\section*{Differential-alpha criterion for the switching point of a lateral SCR}

A four-layer pnpn device leaves its blocking branch where the \emph{small-signal} current gains of its two transistors, multiplied by the avalanche factor of the centre junction, add up to one. At that point the sum of the DC gains, multiplied by the same factor, is still below one. This page derives both statements from the current balance and applies them to a lateral silicon-controlled rectifier (SCR) in bulk CMOS whose transistor gains follow power laws.

\subsection*{1. Device, conventions and premises}

The layers are, in order: a p$^+$ diffusion (anode), the n-well that contains it, the p-substrate, and an n$^+$ diffusion in the substrate (cathode). Transistor 1 is the pnp formed by anode, well and substrate. Transistor 2 is the npn formed by cathode, substrate and well. The two share the well--substrate junction, called the centre junction.

The well contact is open. The substrate contact serves as the gate and is driven by a current source. The anode current $I_A$ and the gate current $I_G$ are positive when they flow into the device, and the cathode current $I_K$ is positive when it flows out. The reverse bias of the centre junction is $V>0$.

The premises are:
\begin{enumerate}
\item The device is in a steady state, and $V$ is many times $kT/q$, so that the centre junction collects all carriers that reach it.
\item Of the anode current, a hole current $C_1$ reaches the centre junction. Of the cathode current, an electron current $C_2$ reaches it. Each depends on its own emitter current alone: $C_1=C_1(I_A)$, $C_2=C_2(I_K)$.
\item The centre junction has a constant generation current $I_0\ge 0$. Also $I_G\ge 0$, and $I_0$ and $I_G$ are not both zero.
\item Impact ionisation multiplies $C_1$, $C_2$ and $I_0$ by one common factor $M(V)\ge 1$. It is smooth, has $M'=dM/dV>0$, and grows without bound as $V$ approaches a breakdown voltage $V_B$.
\item The forward drops of the two outer junctions are constant. The anode--cathode voltage then differs from $V$ by a constant, and both have the same derivative with respect to current.
\end{enumerate}

The DC gains are defined by
\begin{equation}
\alpha_1=\frac{C_1}{I_A},\qquad \alpha_2=\frac{C_2}{I_K}.
\end{equation}
The small-signal gains are the slopes of the same functions:
\begin{equation}
a_1=\frac{dC_1}{dI_A},\qquad a_2=\frac{dC_2}{dI_K}.
\end{equation}
Writing $C_1=\alpha_1I_A$ and $C_2=\alpha_2I_K$ and using the product rule gives
\begin{equation}
a_1=\alpha_1+I_A\frac{d\alpha_1}{dI_A},\qquad
a_2=\alpha_2+I_K\frac{d\alpha_2}{dI_K}.
\end{equation}
The gains of transistor 2 are evaluated at $I_K$, which differs from $I_A$ when gate current flows.

\subsection*{2. The current balance}

No current leaves through the open well contact. The current that enters the well from the anode therefore leaves it through the centre junction, so the centre junction carries $I_A$. Charge conservation for the whole device gives
\begin{equation}
I_K=I_A+I_G .
\end{equation}
By premises 2 to 4, the current through the centre junction is also $M$ times the sum of what arrives and what is generated there:
\begin{equation}
I_A=M(V)\,G,\qquad G=C_1(I_A)+C_2(I_A+I_G)+I_0 .
\end{equation}
This is the balance from which everything below follows. It links three variables, $I_A$, $I_G$ and $V$. Its total differential is
\begin{equation}
dI_A=M'G\,dV+M\left[a_1\,dI_A+a_2\,(dI_A+dI_G)\right].
\end{equation}
Substituting $G=I_A/M$ and collecting the terms in $dI_A$ gives
\begin{equation}
\left[1-M(a_1+a_2)\right]dI_A=\frac{M'I_A}{M}\,dV+Ma_2\,dI_G .
\end{equation}
The DC gains have dropped out of the bracket: a small change of emitter current changes the collected current by the slope $a$, whereas $\alpha$ is the ratio of the totals.

\subsection*{3. Two experiments, one condition}

\paragraph{Gate current varied at fixed voltage.} With $dV=0$,
\begin{equation}
\left(\frac{\partial I_A}{\partial I_G}\right)_V=\frac{Ma_2}{1-M(a_1+a_2)} .
\end{equation}
For $M=1$ this becomes $a_2/(1-a_1-a_2)$. The response to the gate diverges when the denominator vanishes.

\paragraph{Voltage varied at fixed gate current.} With $dI_G=0$,
\begin{equation}
\left(\frac{\partial V}{\partial I_A}\right)_{I_G}=\frac{M}{M'I_A}\left[1-M(a_1+a_2)\right].
\end{equation}
The prefactor is positive. The slope of the voltage--current curve is therefore positive while $M(a_1+a_2)<1$, and it is zero when
\begin{equation}
\boxed{\,M(V)\left[a_1(I_A)+a_2(I_K)\right]=1\,}
\end{equation}
This is the differential-alpha criterion. Both experiments lead to it because in both the coefficient of $dI_A$ in the differential balance vanishes.

\subsection*{4. The DC gains at the switching point}

Dividing the undifferentiated balance by $I_A$, with $C_1=\alpha_1I_A$ and $C_2=\alpha_2(I_A+I_G)$, gives
\begin{equation}
M(\alpha_1+\alpha_2)=1-\frac{M(\alpha_2I_G+I_0)}{I_A}.
\end{equation}
By premise 3, and because $\alpha_2>0$, the last term is positive. Hence
\begin{equation}
M(\alpha_1+\alpha_2)<1
\end{equation}
at every steady state with finite current, the switching point included. Since $M\ge1$, the bare sum $\alpha_1+\alpha_2$ is below one as well. A search for the point where $M(\alpha_1+\alpha_2)$ equals one would therefore find no operating point on this branch.

At the switching point the criterion and the product-rule form of $a_1$ and $a_2$ give a second expression for the same deficit:
\begin{equation}
1-M(\alpha_1+\alpha_2)=M\left(I_A\frac{d\alpha_1}{dI_A}+I_K\frac{d\alpha_2}{dI_K}\right).
\end{equation}
Equating the two expressions yields
\begin{equation}
I_A\frac{d\alpha_1}{dI_A}+I_K\frac{d\alpha_2}{dI_K}=\frac{\alpha_2I_G+I_0}{I_A}.
\end{equation}
The right-hand side is positive, so the gains must rise with current, in the weighted sense of the left-hand side, for a switching point to exist. With constant gains the left-hand side is zero and the equation cannot be met.

\subsection*{5. Power-law gains}

For each transistor let $I$ be the emitter current, $C$ the part that reaches the centre junction, and $B=I-C$ the rest. The current gain is $\beta=C/B$. It is defined with $C$ before multiplication, so that $M$ is counted once. The model adopted for the SCR is
\begin{equation}
\beta_i=b_i\left(\frac{C_i}{I_r}\right)^{m_i},\qquad 0<m_i<1,\quad i=1,2,
\end{equation}
where $I_r$ is a common reference current and $b_i$ is the gain at $C_i=I_r$. Such a law follows, for example, if $C\propto e^{qV_E/kT}$ and $B\propto e^{qV_E/nkT}$, where $V_E$ is the emitter-junction voltage and $n>1$. Eliminating $V_E$ gives $B\propto C^{1/n}$, hence $\beta\propto C^{1-1/n}$ and $m=1-1/n$.

The DC gain is
\begin{equation}
\alpha=\frac{C}{C+B}=\frac{\beta}{1+\beta}.
\end{equation}
For the small-signal gain, first write the emitter current as a function of $C$:
\begin{equation}
I=C+\frac{C}{\beta}=C+\frac{I_r}{b}\left(\frac{C}{I_r}\right)^{1-m}.
\end{equation}
Differentiation gives
\begin{equation}
\frac{dI}{dC}=1+\frac{1-m}{b}\left(\frac{C}{I_r}\right)^{-m}=1+\frac{1-m}{\beta},
\end{equation}
and the reciprocal is
\begin{equation}
a=\frac{dC}{dI}=\frac{\beta}{\beta+1-m}.
\end{equation}
Because $m>0$, the denominator is smaller than $1+\beta$, and therefore $a>\alpha$.

The formula has the shape of the DC one if a small-signal beta $h=\beta/(1-m)$ is introduced, for then $a=h/(1+h)$. Inserting this in the criterion and multiplying by $(1+h_1)(1+h_2)$ gives
\begin{equation}
(2M-1)\,h_1h_2+(M-1)(h_1+h_2)=1 .
\end{equation}
At low voltage, where $M=1$, this becomes $h_1h_2=1$, or
\begin{equation}
\beta_1\beta_2=\lambda,\qquad \lambda=(1-m_1)(1-m_2)<1 .
\end{equation}
The condition $\alpha_1+\alpha_2=1$ would instead require $\beta_1\beta_2=1$. The exponents of the power laws thus fix how far the DC loop gain $\beta_1\beta_2$ lies below one when the device switches.

\subsection*{6. The stationary point is a voltage maximum}

A zero slope could also belong to a minimum or to an inflection. Power-law gains exclude both. From the formula for $a$,
\begin{equation}
\frac{da}{d\beta}=\frac{1-m}{(\beta+1-m)^2}>0 .
\end{equation}
Further, $\beta$ rises with $C$, and $C$ rises with $I$ because $dC/dI=a>0$. Each $a_i$ therefore rises with its emitter current. At fixed $I_G$ the currents $I_A$ and $I_K$ rise together, so the sum $s=a_1+a_2$ obeys $ds/dI_A>0$.

Now differentiate the slope formula once more and evaluate it where $Ms=1$ and $dV/dI_A=0$. The derivative of the prefactor is multiplied by zero, and the change of $M$ along the curve is zero too. What remains is
\begin{equation}
\left(\frac{\partial^2V}{\partial I_A^2}\right)_{I_G}=-\frac{M^2}{M'I_A}\,\frac{ds}{dI_A}<0 .
\end{equation}
Every stationary point is a strict maximum. There can be no more than one, since two maxima of a smooth curve would enclose a minimum.

It remains to show that the maximum is reached. For given $I_G$, each $I_A$ fixes $G$, and $M=I_A/G$ then fixes $V$. Let the voltage ramp start at a state with $Ms<1$, and suppose that $Ms<1$ held for all larger currents. Then $V$ would keep rising, $M$ would stay at or above one, and $s$ would stay below one. But the power laws give $\beta_i\to\infty$ and $a_i\to1$ for growing current, hence $s\to2$. The contradiction shows that $Ms=1$ is reached at a finite current.

The voltage at this point is the switching voltage $V_s$. For a source voltage that would require $V>V_s$, the branch followed from the start of the ramp has no steady state left.

\subsection*{7. Low-voltage trigger current in closed form}

For $M=1$ and $I_0=0$ the gate current at the switching point can be written out. The balance $I_A=C_1+C_2$ together with $I_A=C_1+B_1$ gives $C_2=B_1=C_1/\beta_1$. Likewise $I_K=C_2+B_2$, so
\begin{equation}
I_G=I_K-I_A=B_2-C_1=C_1\left(\frac{1}{\beta_1\beta_2}-1\right).
\end{equation}
Let $u=C_1/I_r$. Then $C_2/I_r=u^{1-m_1}/b_1$, and the product of the power laws is
\begin{equation}
\beta_1\beta_2=K\,u^{1-\lambda},\qquad K=b_2\,b_1^{\,1-m_2},
\end{equation}
because $m_1+m_2(1-m_1)=1-\lambda$. Setting the product equal to $\lambda$ gives the trigger current
\begin{equation}
I_{GT}=I_r\left(\frac{\lambda}{K}\right)^{1/(1-\lambda)}\left(\frac1\lambda-1\right).
\end{equation}
The same value follows without the criterion: $I_G/I_r=u^{\lambda}/K-u$ has its maximum where $\lambda u^{\lambda-1}=K$, which is the same $u$. For $I_G>I_{GT}$ the balance has no solution with a reverse-biased centre junction.

\subsection*{8. Numerical illustration: voltage ramp at fixed gate current}

Consider a model lateral SCR in bulk CMOS with a gate current of 5~$\mu$A. The ramp starts at $V=1$~V. The following device parameters are assumed: $I_r=1$~$\mu$A, $b_1=0.35$, $m_1=0.25$, $b_2=0.16$, $m_2=0.5$ and $I_0=10$~nA. The multiplication factor is assumed to have the form
\begin{equation}
M=\frac{1}{1-(V/V_B)^{r}},
\end{equation}
with assumed $V_B=20$~V and $r=4$.

With $u=C_1/I_r$ as the running variable, the anode current is explicit:
\begin{equation}
\frac{I_A}{I_r}=u+\frac{u^{1-m_1}}{b_1},\qquad I_K=I_A+I_G .
\end{equation}
For $m_2=1/2$ the relation between $I_K$ and $C_2$ is quadratic in $\sqrt{C_2/I_r}$. Its positive root gives
\begin{equation}
\frac{C_2}{I_r}=\left(\sqrt{w^2+\frac{I_K}{I_r}}-w\right)^2,\qquad w=\frac{1}{2b_2}.
\end{equation}
The balance and the inverted multiplication law then supply
\begin{equation}
M=\frac{I_A}{C_1+C_2+I_0},\qquad V=V_B\left(1-\frac1M\right)^{1/r}.
\end{equation}

At the start of the ramp $M(a_1+a_2)=0.434$, which is below one, so the voltage first rises with current. Solving $M(a_1+a_2)=1$ for $u$ gives $u=1.30$ and the state below.

\begin{center}
\begin{tabular}{lll}
Quantity & pnp (1) & npn (2)\\
\hline
Emitter current ($\mu$A) & 4.77 & 9.77\\
$\beta$ & 0.374 & 0.207\\
DC gain $\alpha$ & 0.272 & 0.172\\
Small-signal gain $a$ & 0.333 & 0.293
\end{tabular}
\end{center}

The multiplication factor is $M=1.60$, and the switching voltage of the centre junction is $V_s=15.6$~V. The small-signal gains add up to 0.626, and multiplication by $M$ brings this to one. The DC gains add up to 0.444, and $M(\alpha_1+\alpha_2)=0.709$. The missing 0.291 equals $M(\alpha_2I_G+I_0)/I_A$, the share of the anode current supplied by the gate drive and the generation current after multiplication. The maximum of $V$ computed directly from the explicit curve lies at the same $u$, so this model SCR switches where the differential-alpha criterion says.

Which of the two sums, $M(a_1+a_2)$ or $M(\alpha_1+\alpha_2)$, reaches one where the voltage peaks? Both are plotted against the anode current together with $V/V_s$, for the fixed gate current of 5~$\mu$A and the device parameters above. The small-signal sum crosses one at the voltage maximum, at $I_A=4.77$~$\mu$A, while the DC sum stays below one over the whole range shown.

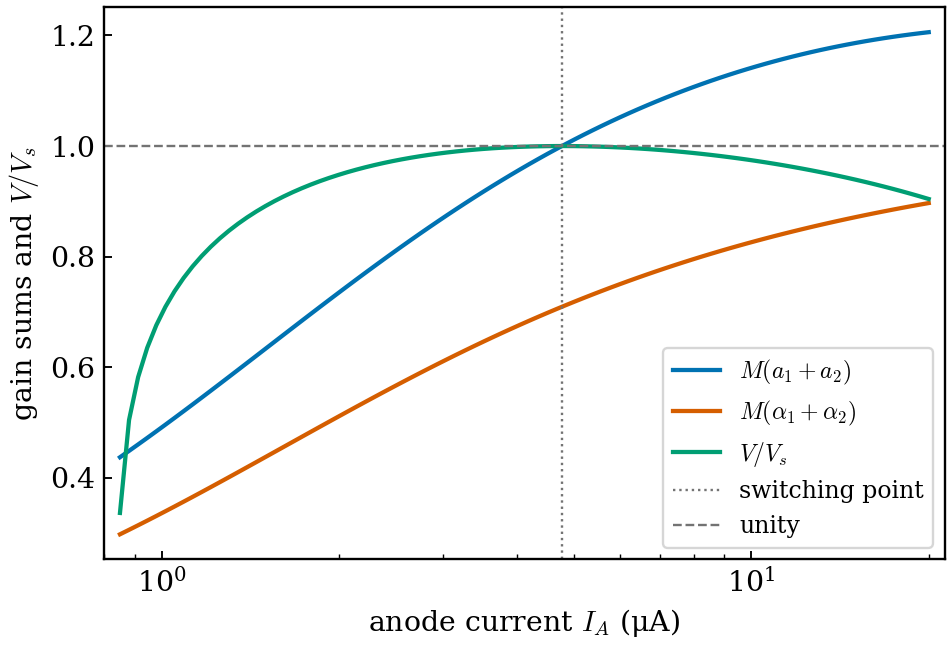

